# Exposure latitude against depth of focus

Dear colleague,

The dose range over which your trenches stay in tolerance falls parabolically with the focus range they must survive, under the following premises. The critical dimension, meaning the printed width $w$, depends on the dose $E$ and the defocus $z$ as

$$w=w_0+a\ln\frac{E}{E_0}+bz^2. \tag{1}$$

Here $w_0$ is the target width and $E_0$ is the dose that prints it at best focus, $z=0$. The constants $a$ (a length) and $b$ (an inverse length) are nonzero and may have either sign. I take (1) as the definition of the model at every dose and focus considered. An exposure *passes* if $|w-w_0|\le D$, with a tolerance $0<D<w_0$, and no further criterion is applied. The *process window* is the set of passing exposures.

I write $u=\ln(E/E_0)$ and $\delta=w-w_0=au+bz^2$. A *rectangle* is the set of all combinations of a dose in an interval $E_1\le E\le E_2$ with a focus in a second interval, and it *fits* if all its points pass. Its exposure latitude is logarithmic,

$$\mathrm{EL}=\ln\frac{E_2}{E_1},$$

and its depth of focus, $\mathrm{DOF}$, is the full length of the focus interval. Its centre in the $(u,z)$ plane is $(u_c,z_c)$, so the centre dose is the geometric mean $E_c=E_0e^{u_c}=\sqrt{E_1E_2}$.

## Problem 1. The shape of the window

*Find the passing doses at a given defocus, and the passing focus range at the dose $E_0$.*

**Solution.** Dividing $|au+bz^2|\le D$ by $|a|$ gives

$$\left|u+\frac{b}{a}z^2\right|\le\frac{D}{|a|}. \tag{2}$$

The window is a band between two parallel parabolas, and its height in $u$ is

$$\mathrm{EL}_0=\frac{2D}{|a|} \tag{3}$$

at every $z$. Defocus therefore moves the interval of passing doses without shortening it. A rectangle loses latitude because one dose interval has to serve many focus values at once.

At $u=0$ the condition reads $|b|z^2\le D$, which allows a focus range of full length $2\sqrt{D/|b|}$.

## Problem 2. The condition for a fit

*Let $m$ and $M$ be the least and greatest values of $z^2$ on the focus interval of a rectangle. Find a necessary and sufficient condition for the rectangle to fit.*

**Solution.** The term $au$ sweeps an interval of length $|a|\,\mathrm{EL}$ with midpoint $au_c$. The term $bz^2$ sweeps an interval of length $|b|(M-m)$ with midpoint $b(M+m)/2$. In a rectangle every dose is combined with every focus, so the greatest value of $\delta$ is the sum of the greatest values of the two terms, and likewise for the least. Hence $\delta$ fills an interval whose length $S$ and midpoint $\delta_c$ are

$$S=|a|\,\mathrm{EL}+|b|(M-m),\qquad \delta_c=au_c+\tfrac12 b(M+m). \tag{4}$$

The rectangle fits when this interval lies inside $[-D,D]$, so the condition is

$$|\delta_c|+\tfrac12 S\le D. \tag{5}$$

Since $a\ne0$, you can choose the centre dose to make $\delta_c=0$, and this choice leaves $S$ unchanged. A rectangle can thus be brought to fit by a shift in $u$ if $S\le2D$, and cannot if $S>2D$. The full tolerance $2D$ is a budget shared between dose and focus.

## Problem 3. The best position in focus

*For a given $\mathrm{DOF}>0$, which centre $z_c$ uses the least of that budget?*

**Solution.** Put $s=|z_c|$. The end of the interval farther from best focus gives $M=(s+\mathrm{DOF}/2)^2$. If $s\le\mathrm{DOF}/2$, the interval contains best focus and $m=0$. Otherwise the nearer end gives $m=(s-\mathrm{DOF}/2)^2$. Subtracting,

$$M-m=\begin{cases}(s+\mathrm{DOF}/2)^2, & s\le \mathrm{DOF}/2,\\ 2s\,\mathrm{DOF}, & s\ge \mathrm{DOF}/2.\end{cases} \tag{6}$$

Both branches increase with $s$, and they join at the value $\mathrm{DOF}^2$. The minimum is therefore at $z_c=0$, where $m=0$ and $M=\mathrm{DOF}^2/4$. You should centre the focus interval on best focus, whatever the signs of $a$ and $b$.

## Problem 4. The rectangle law

*Find the greatest latitude at a given depth of focus when the centre of the rectangle is free.*

**Solution.** By Problems 2 and 3, a fitting rectangle with given sides exists if

$$|a|\,\mathrm{EL}+\tfrac14|b|\,\mathrm{DOF}^2\le2D, \tag{7}$$

and none exists otherwise. The greatest latitude belongs to equality. It equals $\mathrm{EL}_0$ at zero depth of focus and vanishes at

$$\mathrm{DOF}_{\max}=2\sqrt{\frac{2D}{|b|}}. \tag{8}$$

Dividing (7), taken as an equality, by $2D$ gives the rectangle law

$$\boxed{\frac{\mathrm{EL}}{\mathrm{EL}_0}=1-q^2,\qquad q=\frac{\mathrm{DOF}}{\mathrm{DOF}_{\max}},\qquad 0\le q\le1.} \tag{9}$$

Focus takes the fraction $q^2$ of the budget and dose takes the rest. The parameters $a$, $b$ and $D$ enter through the two scales (3) and (8), so all processes that obey (1) share one reduced curve.

If you plot $\mathrm{EL}$ against $\mathrm{DOF}^2$, the law is a straight line with intercept $2D/|a|$ and slope $-|b|/(4|a|)$. A change of tolerance displaces this line without turning it.

## Problem 5. The doses that realise the law

*Locate the dose edges of the rectangle that attains (9), and find where it touches the boundary of the window.*

**Solution.** With $S=2D$, condition (5) forces $\delta_c=0$. Let $\sigma=b/|b|$ be the sign of $b$. At the ends of the focus interval $bz^2=b\,\mathrm{DOF}^2/4=2\sigma Dq^2$, so (4) gives

$$u_c=-\frac{b\,\mathrm{DOF}^2}{8a}=-\sigma\frac{D}{a}q^2. \tag{10}$$

Each point of the curve (9) thus has its own centre dose. The two dose edges lie at $u_c\mp\sigma(D/a)(1-q^2)$, that is, at

$$u_A=-\sigma\frac{D}{a},\qquad u_B=\sigma\frac{D}{a}\left(1-2q^2\right). \tag{11}$$

Edge $A$ does not move with $q$, and it touches the boundary at its midpoint, where $z=0$ and $\delta=-\sigma D$. Edge $B$ touches the opposite boundary at its two ends, where $\delta=\sigma D(1-2q^2)+2\sigma Dq^2=\sigma D$.

At $q=1$ the two edges merge. Along the remaining segment the width runs from one tolerance limit at best focus to the other at the ends. Focus then uses $2D$ where at the dose $E_0$ it could use $D$, which makes $\mathrm{DOF}_{\max}$ larger by $\sqrt2$ than the range found in Problem 1.

When you check a rectangle centred on best focus, include exposures at $z=0$. Its four corners share one value of $z^2$, so by (2) they can all pass with a latitude of $\mathrm{EL}_0$ at any depth of focus, even when the rectangle does not fit.

## Problem 6. The rectangle of largest area

*Maximise the area $\mathcal A=\mathrm{EL}\cdot\mathrm{DOF}$ in the $(u,z)$ plane over all fitting rectangles.*

**Solution.** At each depth of focus the greatest area belongs to the greatest latitude, so it suffices to search along (9):

$$\mathcal A=\mathrm{EL}_0\,\mathrm{DOF}_{\max}\;q\,(1-q^2).$$

The factor $q(1-q^2)$ vanishes at both ends of $0\le q\le1$ and is positive between them. Its derivative $1-3q^2$ has a single zero in that range, which is therefore the maximum:

$$q_*=\frac1{\sqrt3},\qquad \mathrm{EL}_*=\frac23\,\mathrm{EL}_0,\qquad \mathrm{DOF}_*=\frac{\mathrm{DOF}_{\max}}{\sqrt3}. \tag{12}$$

The largest area is

$$\mathcal A_*=\frac{2}{3\sqrt3}\,\mathrm{EL}_0\,\mathrm{DOF}_{\max}=\frac{4}{|a|\sqrt{|b|}}\left(\frac{2D}{3}\right)^{3/2}. \tag{13}$$

This rectangle spends one third of the budget on focus and two thirds on dose, and by (10) its centre is at $u_c=-\sigma D/(3a)$. Halving the tolerance divides its area by $2\sqrt2$ and leaves $q_*$ unchanged.

## Problem 7. Holding the centre dose fixed

*What replaces (9) if you keep the centre dose at $E_0$?*

**Solution.** With $u_c=0$, equation (4) gives $|\delta_c|=|b|(M+m)/2$. The terms in $m$ cancel in (5), leaving

$$\tfrac12|a|\,\mathrm{EL}+|b|M\le D.$$

The least $M$ is again $\mathrm{DOF}^2/4$, at $z_c=0$, and then $|b|M=2Dq^2$. With $q$ still defined by (8) and (9), the greatest latitude is

$$\frac{\mathrm{EL}}{\mathrm{EL}_0}=1-2q^2,\qquad 0\le q\le\frac1{\sqrt2}. \tag{14}$$

The loss of latitude at a given depth of focus is twice that in (9). The substitution $q'=\sqrt2\,q$ turns the area factor $q(1-2q^2)$ into $q'(1-q'^2)/\sqrt2$, so Problem 6 supplies the maximum. It lies at $q=1/\sqrt6$, has the same latitude $2\,\mathrm{EL}_0/3$, and has the area $\mathcal A_*/\sqrt2$.

## Problem 8. The curve for EUV trenches

*You print trenches of target width 20 nm by extreme-ultraviolet (EUV) exposure, with a tolerance of ±2 nm. Describe the process by (1) with the assumed parameters $E_0$ = 40 mJ/cm², $a$ = 20 nm and $b$ = −0.0004 nm⁻¹. Find the latitude curve and the largest rectangle of this model process.*

**Solution.** With the assumed signs the trench widens with dose and narrows with defocus, and $\sigma=-1$. All the numbers that follow belong to this model. Equations (3) and (8) give $\mathrm{EL}_0$ = 0.200 and $\mathrm{DOF}_{\max}$ = 200 nm.

By (11), the fixed edge is the upper dose, $E_2=E_0e^{D/a}$ = 44.21 mJ/cm², at which the trench reaches its greatest allowed width at best focus. The lower dose and the centre dose are

$$E_1=E_0\,e^{-(D/a)(1-2q^2)},\qquad E_c=E_0\,e^{(D/a)q^2}.$$

| $q$ | DOF (nm) | EL | $E_1$ (mJ/cm²) | $E_c$ (mJ/cm²) |
|---|---|---|---|---|
| $0$ | 0 | 0.2000 | 36.19 | 40.00 |
| $1/4$ | 50.0 | 0.1875 | 36.65 | 40.25 |
| $1/2$ | 100.0 | 0.1500 | 38.05 | 41.01 |
| $1/\sqrt3$ | 115.5 | 0.1333 | 38.69 | 41.36 |
| $3/4$ | 150.0 | 0.0875 | 40.50 | 42.31 |
| $1$ | 200.0 | 0 | 44.21 | 44.21 |

The largest rectangle is the row $q=1/\sqrt3$. It covers a defocus of ±57.7 nm, and its centre dose lies 3.39 % above $E_0$. Its area, a length because $\mathrm{EL}$ is a pure number, is 15.4 nm. Holding the centre dose at $E_0$ reduces the largest area to 10.9 nm.

## Problem 9. A dose and focus budget for the trenches

*In the same model, let the delivered dose range from $E_s(1-p)$ to $E_s(1+p)$, where $E_s$ is the dose you set and $p$ = 4 %. Let the focus cover a range of 120 nm centred on best focus, in any combination with the dose. (a) Can all these exposures pass? (b) Which set doses are allowed? (c) How far may the centre of the focus range be displaced? (d) Which set dose gives equal margins to both tolerance limits?*

**Solution.** (a) The required latitude is

$$\mathrm{EL}=\ln\frac{1+p}{1-p},$$

which is 0.0800. The focus range corresponds to $q$ = 0.600, where (9) allows 0.128. This exceeds the requirement, so all the exposures can pass. With the centre dose held at $E_0$, equation (14) allows 0.0560, which falls short.

The reduced depth of focus $q$ runs along the horizontal axis of the plot, which shows the greatest latitude of the model trenches at fixed $\mathrm{EL}_0$ = 0.200 and $\mathrm{DOF}_{\max}$ = 200 nm. With the centre dose free the latitude lasts until $q=1$, while with the centre dose at $E_0$ it vanishes at $q=1/\sqrt2$, beyond which no such rectangle fits. The lines marking the required latitude and focus range cross between the two curves, so you can meet the requirement only by moving the centre dose away from $E_0$.

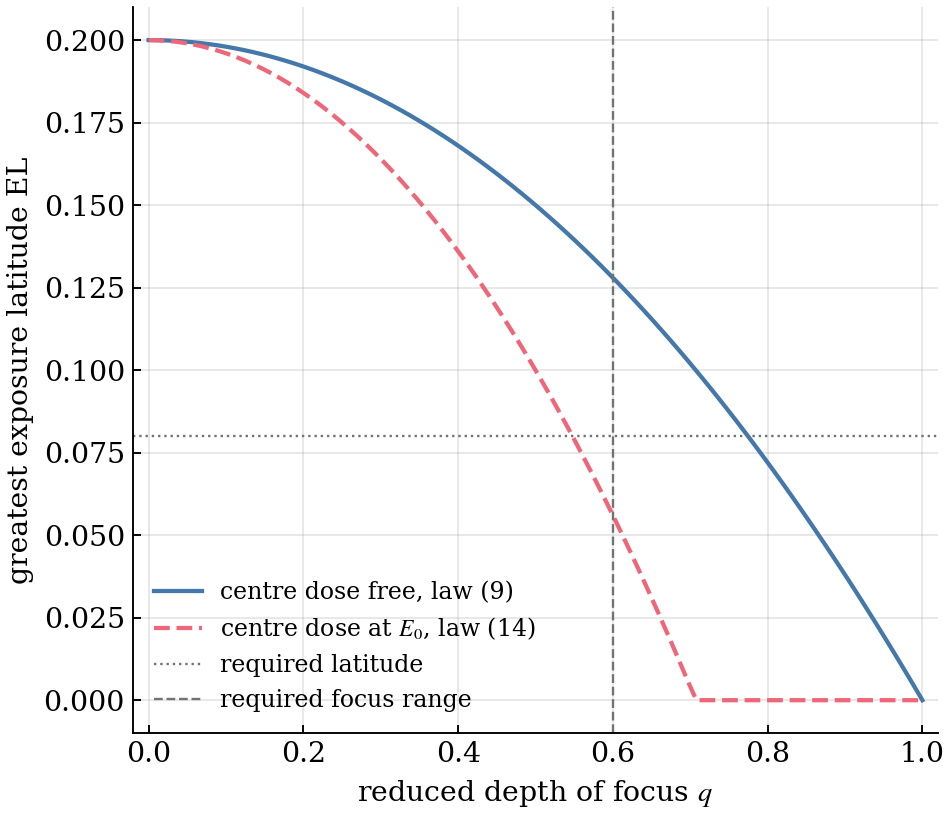

(b) The widest trench occurs at the highest dose and best focus, and the narrowest at the lowest dose and the ends of the focus range. Keeping both in tolerance requires

$$\frac{E_0}{1-p}\exp\left(\frac{|b|\,\mathrm{DOF}^2/4-D}{a}\right)\le E_s\le\frac{E_0}{1+p}\exp\left(\frac{D}{a}\right).$$

You may set any dose from 40.52 to 42.51 mJ/cm². The dose $E_0$ lies below this interval: with $E_s=E_0$ the narrowest trench measures 17.74 nm, under the limit of 18.00 nm.

(c) Inserting the first branch of (6) into $S\le2D$ gives

$$s\le\sqrt{\frac{2D-a\,\mathrm{EL}}{|b|}}-\frac{\mathrm{DOF}}{2},$$

a displacement of at most 17.4 nm. This is less than half the focus range, so the first branch is the one that applies. At this displacement the budget is used up and best focus is still inside the range, so the set dose must be the upper value found in (b).

(d) With the focus range centred again, equal margins require $\delta_c=0$, which fixes $u_c$ as in (10). Since $E_c=\sqrt{E_1E_2}=E_s\sqrt{1-p^2}$, you should set

$$E_s=\frac{E_0\,e^{(D/a)q^2}}{\sqrt{1-p^2}},$$

which is 41.50 mJ/cm². By (4) the widths then span $S$ = 3.04 nm, from 18.48 to 21.52 nm, and the model trenches keep a margin of 0.48 nm to each tolerance limit.